# Segment means, within-segment scatter and SEM noise at 4 versus 32 frames

**Question**

I measure the linewidth (CD) of resist lines in a low-dose SEM, one reading per image row, with rows 2 nm apart. Each row's CD is the average of its readings over all frames taken. Pooled over a very large number of rows and lines, the standard deviation about the grand mean is 2.56 nm with 4 frames and 1.75 nm with 32 frames. The software also cuts the lines into segments of 100 nm and reports the variance of the segment means and the variance within segments.

I model the true CD fluctuation by the covariance $\sigma^2e^{-|y|/\xi}$, with an assumed correlation length $\xi$ of 20 nm. What are the roughness spectrum and the split between the two variances, and what does SEM noise add to each? I would like two derivations that do not lean on each other, and then the share of noise in my numbers.

---

**Answer**

## Conventions and result

Write the true CD as its ensemble mean plus a fluctuation $w(y)$, where $y$ runs along the line. Angle brackets denote ensemble averages, and

$$\langle w\rangle=0,\qquad \langle w^2\rangle=\sigma^2 .$$

The power spectral density (PSD) is two-sided, in cycles per unit length:

$$P(f)=\lim_{\ell\to\infty}\frac{\langle|A(\ell)|^2\rangle}{\ell},\qquad A(\ell)=\int_0^\ell w(y)\,e^{-i\omega y}\,dy,\qquad \omega=2\pi f .$$

A segment of length $L$ has mean $m=\frac1L\int_0^L w\,dy$. Its internal variance is $\frac1L\int_0^L(w-m)^2dy$. Call the ensemble averages $V_{\rm mean}=\langle m^2\rangle$ and $V_{\rm in}$.

The image supplies $z_j=w(j\Delta)+n_j$ at $N=L/\Delta$ rows per segment. The errors $n_j$ have zero mean and variance $\sigma_n^2$, and they are uncorrelated from row to row and with $w$. Here $\sigma_n^2$ belongs to the CD. If the two edges have independent errors of variance $\sigma_e^2$ each, then $\sigma_n^2=2\sigma_e^2$, because the CD is a difference of two edge positions.

The results to be derived are

$$P(f)=\frac{2\sigma^2\xi}{1+(2\pi f\xi)^2},$$

$$V_{\rm mean}=\frac{2\sigma^2\xi}{L}\left[1-\frac{\xi}{L}\left(1-e^{-L/\xi}\right)\right],\qquad V_{\rm in}=\sigma^2-V_{\rm mean}.$$

Noise adds:

- $\sigma_n^2$ to the total variance,
- $\sigma_n^2/N$ to the variance of segment means,
- $\sigma_n^2(1-1/N)$ to the variance within segments,
- a flat floor $\sigma_n^2\Delta$ to the PSD.

## Route 1: count pairs of points

This route starts from the covariance $R(u)=\langle w(y)w(y+u)\rangle=\sigma^2e^{-|u|/\xi}$.

**Spectrum.** Squaring $A(\ell)$ gives a double integral over pairs of points. On a stretch of length $\ell$, the pairs with separation between $u$ and $u+du$ occupy a measure $(\ell-|u|)\,du$. Therefore

$$\frac{\langle|A(\ell)|^2\rangle}{\ell}=\int_{-\ell}^{\ell}\left(1-\frac{|u|}{\ell}\right)R(u)\,e^{-i\omega u}\,du .$$

Since $|R|$ has a finite integral, dominated convergence allows the limit to be taken under the integral sign. The bracket tends to 1. Because $R$ is even,

$$P(f)=2\sigma^2\int_0^\infty e^{-u/\xi}\cos(\omega u)\,du
=2\sigma^2\,\mathrm{Re}\,\frac{1}{1/\xi-i\omega}
=\frac{2\sigma^2\xi}{1+(\omega\xi)^2}.$$

The normalisation can be checked by integrating over all positive and negative $f$. With $x=2\pi f\xi$ the integral becomes $\frac{\sigma^2}{\pi}\int_{-\infty}^{\infty}\frac{dx}{1+x^2}=\sigma^2$.

**Segment mean.** The same count of pairs, now at $f=0$ and finite length, gives

$$V_{\rm mean}=\frac{1}{L^2}\int_0^L\!\!\int_0^L R(y-y')\,dy\,dy'
=\frac{2\sigma^2}{L^2}\int_0^L(L-u)\,e^{-u/\xi}\,du .$$

With $E=e^{-L/\xi}$, the two pieces are

$$L\int_0^Le^{-u/\xi}du=L\xi(1-E),\qquad
\int_0^Lu\,e^{-u/\xi}du=\xi^2(1-E)-L\xi E .$$

Their difference is $L\xi-\xi^2(1-E)$. Multiplication by $2\sigma^2/L^2$ gives the stated $V_{\rm mean}$.

**Within the segment.** Expanding the square gives

$$\frac1L\int_0^L(w-m)^2dy=\frac1L\int_0^Lw^2\,dy-m^2 .$$

The average of the right side is $\sigma^2-V_{\rm mean}$. A longer segment thus moves variance from one account to the other at a fixed total.

**Noise.** The error covariance between rows $j$ and $k$ is $\sigma_n^2\delta_{jk}$. The cross terms with $w$ average to zero, so noise contributes separately to every quadratic average:

- At zero separation it adds $\sigma_n^2$ to the variance.
- In the segment mean, $N$ diagonal terms survive out of $N^2$, so it adds $N\sigma_n^2/N^2=\sigma_n^2/N$.
- Within the segment it adds the difference, $\sigma_n^2(1-1/N)$.

For sampled data the integral over separation becomes $\Delta$ times a sum over row separations $k$:

$$P_\Delta(f)=\Delta\sum_{k=-\infty}^{\infty}\left[R(k\Delta)+\sigma_n^2\delta_{k0}\right]e^{-i\omega k\Delta}.$$

The noise part is the single term $\sigma_n^2\Delta$, the same at every $f$. Over the sampled band, of width $1/\Delta$, it integrates to $\sigma_n^2$, in agreement with the first item.

## Route 2: let the segment grow

This route writes down no covariance function at the start and evaluates no double integral. It starts from a rule for continuing the line by a step $h>0$:

$$w(y+h)=e^{-h/\xi}\,w(y)+r .$$

The new contribution $r$ has zero mean and is uncorrelated with $w$ at $y$ and at all earlier points. The variance of $w$ stays at $\sigma^2$, which requires $\langle r^2\rangle=\sigma^2(1-e^{-2h/\xi})$.

**Spectrum.** Follow $\langle A(\ell)w(\ell)\rangle$ as the end point advances. The old $A(\ell)$ is built from earlier points, so it is uncorrelated with $r$. The newly added strip contributes $\sigma^2e^{-i\omega\ell}h$ to first order in $h$. Hence

$$\frac{d}{d\ell}\langle Aw\rangle=-\frac{1}{\xi}\langle Aw\rangle+\sigma^2e^{-i\omega\ell}.$$

Remove the rotating phase by setting $K(\ell)=\langle A(\ell)w(\ell)\rangle e^{i\omega\ell}$. Then

$$K'=-\left(\frac1\xi-i\omega\right)K+\sigma^2,\qquad K(0)=0,$$

with the solution

$$K(\ell)=\frac{\sigma^2\xi}{1-i\omega\xi}\left[1-e^{-(1/\xi-i\omega)\ell}\right].$$

Since $dA/d\ell=w(\ell)e^{-i\omega\ell}$, the power grows at the rate

$$\frac{d}{d\ell}\langle|A|^2\rangle=2\,\mathrm{Re}\,K(\ell)\;\longrightarrow\;\frac{2\sigma^2\xi}{1+(\omega\xi)^2}\qquad(\ell\to\infty).$$

A quantity whose growth rate tends to a constant has the same constant as the limit of its value divided by $\ell$. That constant is $P(f)$.

**Segment mean.** At $\omega=0$, $A(\ell)$ is the plain integral of $w$. Let $Q(\ell)=\langle A^2\rangle$ and $K_0(\ell)=\sigma^2\xi(1-e^{-\ell/\xi})$. Then $Q'=2K_0$ with $Q(0)=0$, and

$$Q(L)=2\sigma^2\xi\left[L-\xi\left(1-e^{-L/\xi}\right)\right].$$

Dividing by $L^2$ gives $V_{\rm mean}$.

**Within the segment.** Let $m_\ell$ be the running mean and $S(\ell)=\int_0^\ell(w-m_\ell)^2dy$ the accumulated squared deviation. Differentiation gives

$$\frac{dS}{d\ell}=\left(w(\ell)-m_\ell\right)^2-2\,\frac{dm_\ell}{d\ell}\int_0^\ell(w-m_\ell)\,dy .$$

The last integral is zero by the definition of the mean. With $m_\ell=A/\ell$, averaging gives

$$\frac{d\langle S\rangle}{d\ell}=\sigma^2-\frac{2K_0}{\ell}+\frac{Q}{\ell^2}
=\frac{d}{d\ell}\left(\sigma^2\ell-\frac{Q}{\ell}\right),$$

where the second equality uses $Q'=2K_0$. Both $\langle S\rangle$ and the bracket vanish as $\ell\to0$, because $Q\le\sigma^2\ell^2$. So $\langle S(L)\rangle/L=\sigma^2-Q(L)/L^2$, which is $V_{\rm in}$.

**Noise.** Now add rows one at a time. Each new error is uncorrelated with what came before.

- The variance of the running sum $\sum n_j$ rises by $\sigma_n^2$ per row. After $N$ rows the mean has variance $N\sigma_n^2/N^2=\sigma_n^2/N$.
- The modulus squared of $B_N=\sum n_je^{-i\omega j\Delta}$ also rises by $\sigma_n^2$ per row on average, since the phase factor has modulus 1. The PSD of samples is $\Delta^2\langle|B_N|^2\rangle/(N\Delta)$, which equals $\sigma_n^2\Delta$.
- When row $N\ge2$ arrives, the sum of squared deviations from the running mean rises by $\frac{N-1}{N}(n_N-\bar n_{N-1})^2$. The square averages to $\sigma_n^2\left(1+\frac1{N-1}\right)=\sigma_n^2\frac{N}{N-1}$, so the rise is $\sigma_n^2$. The first row contributes zero. After $N$ rows the total is $(N-1)\sigma_n^2$, and division by $N$ gives $\sigma_n^2(1-1/N)$.

Since $n_j$ and $w$ are uncorrelated, these terms add to those of the line.

## What each route assumes

**Both** take a constant mean CD, a constant variance $\sigma^2$, and noise that is uncorrelated between rows and with the line. Neither uses a Gaussian distribution: every step involves means and second moments.

**Route 1** assumes that the covariance depends on separation alone. The exponential enters when the integrals are evaluated. Before that, the pair-counting formula for $V_{\rm mean}$ holds for any continuous stationary covariance, and the spectral formula also needs $|R|$ to be integrable. This route therefore carries over to another correlation shape by changing $R$.

**Route 2** assumes the continuation rule: the past enters the next step through the present value, with weight $e^{-h/\xi}$, and the remainder is uncorrelated with the past. The differential equations rest on that rule.

The two starting points agree at the level of second moments. Multiplying the rule by $w(y)$ and averaging gives $\langle w(y+h)w(y)\rangle=\sigma^2e^{-h/\xi}$. Conversely, given the exponential covariance, define $r=w(y+h)-e^{-h/\xi}w(y)$. For any $s\ge0$,

$$\langle r\,w(y-s)\rangle=\sigma^2\left(e^{-(h+s)/\xi}-e^{-h/\xi}e^{-s/\xi}\right)=0 .$$

## Your 4-frame and 32-frame readings

Three further premises are needed. The line does not change between frames. Each frame contributes an independent CD error of the same variance $\sigma_1^2$. Your pooled standard deviations can be treated as ensemble values. Averaging $M$ frames then gives $\sigma_n^2=\sigma_1^2/M$, and the total variance is

$$V_M=\sigma^2+\frac{\sigma_1^2}{M}.$$

Two frame counts $M_a$ and $M_b$ give two equations, with the solution

$$\sigma^2=\frac{M_bV_b-M_aV_a}{M_b-M_a},\qquad
\sigma_1^2=\frac{V_a-V_b}{1/M_a-1/M_b}.$$

Your readings yield $\sigma$ = 1.60 nm for the line and $\sigma_1$ = 3.99 nm for the error in one frame. The standard deviation you read is too large by 59.9 % with 4 frames and by 9.29 % with 32 frames.

This step does not use $\xi$. The split below does, so it belongs to the model with the assumed $\xi$. There are $N$ = 50 rows per segment.

| Quantity | Line alone | 4 frames | 32 frames |
|---|---:|---:|---:|
| Total variance (nm²) | 2.56 | 6.55 | 3.06 |
| Variance of segment means (nm²) | 0.822 | 0.902 | 0.832 |
| Variance within segments (nm²) | 1.74 | 5.65 | 2.23 |
| White PSD floor (nm³) | 0 | 7.98 | 0.997 |

At 4 frames, noise supplies 69.2 % of the within-segment variance but 8.85 % of the variance of segment means. Averaging over rows suppresses the noise in the mean by $1/N$, while the within-segment variance keeps the fraction $1-1/N$. If your software divides the squared deviations by $N-1$ instead of $N$, the noise term within segments becomes $\sigma_n^2$.

**In the spectrum**, the line's PSD starts at $P(0)=2\sigma^2\xi$ = 103 nm³. When $P(0)>\sigma_n^2\Delta$, it falls to the noise floor at

$$f_c=\frac{1}{2\pi\xi}\sqrt{\frac{2\sigma^2\xi}{\sigma_n^2\Delta}-1}.$$

This is 0.0274 nm⁻¹ for 4 frames and 0.0803 nm⁻¹ for 32 frames. Both lie below the sampling limit $1/(2\Delta)$ of 0.250 nm⁻¹. The extra frames extend the range of frequencies in which the line's PSD exceeds the floor.

Up to what frequency does the line's spectrum stand above the SEM noise? The plot compares the continuous $P(f)$, for $\sigma$ = 1.60 nm and the assumed $\xi$ = 20 nm, with the white noise floors at a row spacing of 2 nm. The curve meets the 4-frame floor first and the lower 32-frame floor at a higher frequency, and the vertical lines mark these two crossings.

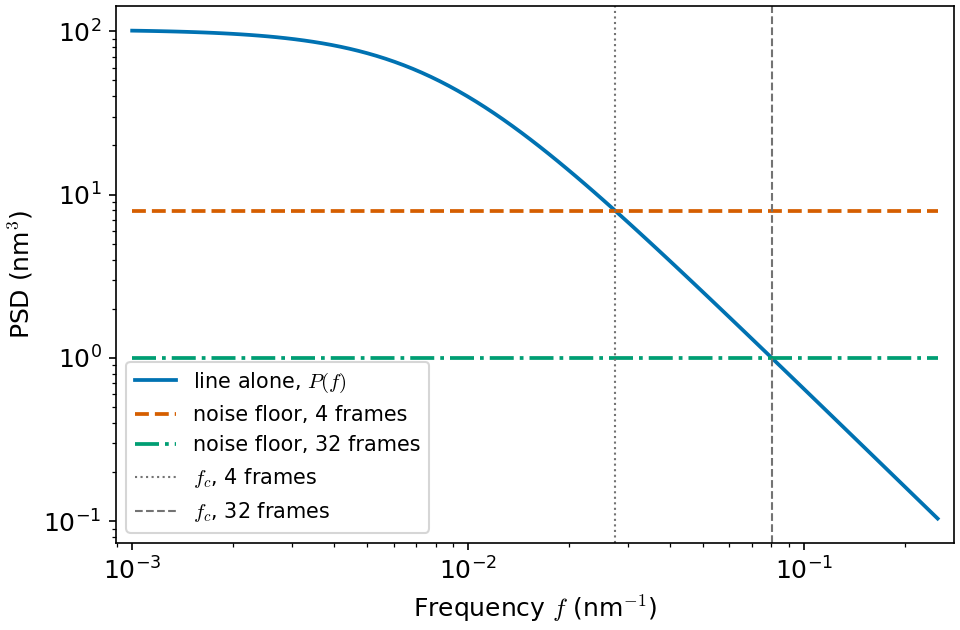

**Finite row spacing** also changes the line's own terms. With $\rho=e^{-\Delta/\xi}$, the geometric series in $P_\Delta$ sums to

$$P_{\Delta,\rm line}(f)=\sigma^2\Delta\,\frac{1-\rho^2}{1-2\rho\cos(2\pi f\Delta)+\rho^2}.$$

As $\Delta\to0$, the numerator of the fraction tends to $2\Delta/\xi$ and its denominator to $(\Delta/\xi)^2+(2\pi f\Delta)^2$, which restores $P(f)$. At the 32-frame $f_c$, the sampled line spectrum is 1.09 times the continuous one. For the segment mean, the integral becomes a sum:

$$V_{\rm mean,rows}=\frac{\sigma^2}{N^2}\left[N+2\sum_{k=1}^{N-1}(N-k)\rho^k\right].$$

It gives 0.8228 nm², against 0.8218 nm² from the continuous formula used in the table.

**To remove the noise bias** from any entry of the table, use the same two-frame extrapolation. Each measured quantity has the form $X_M=X+C/M$, with $C$ independent of $M$, so

$$X=\frac{M_bX_b-M_aX_a}{M_b-M_a}.$$

This recovers the "line alone" column from the two measured columns, for both variances and for the PSD at each frequency.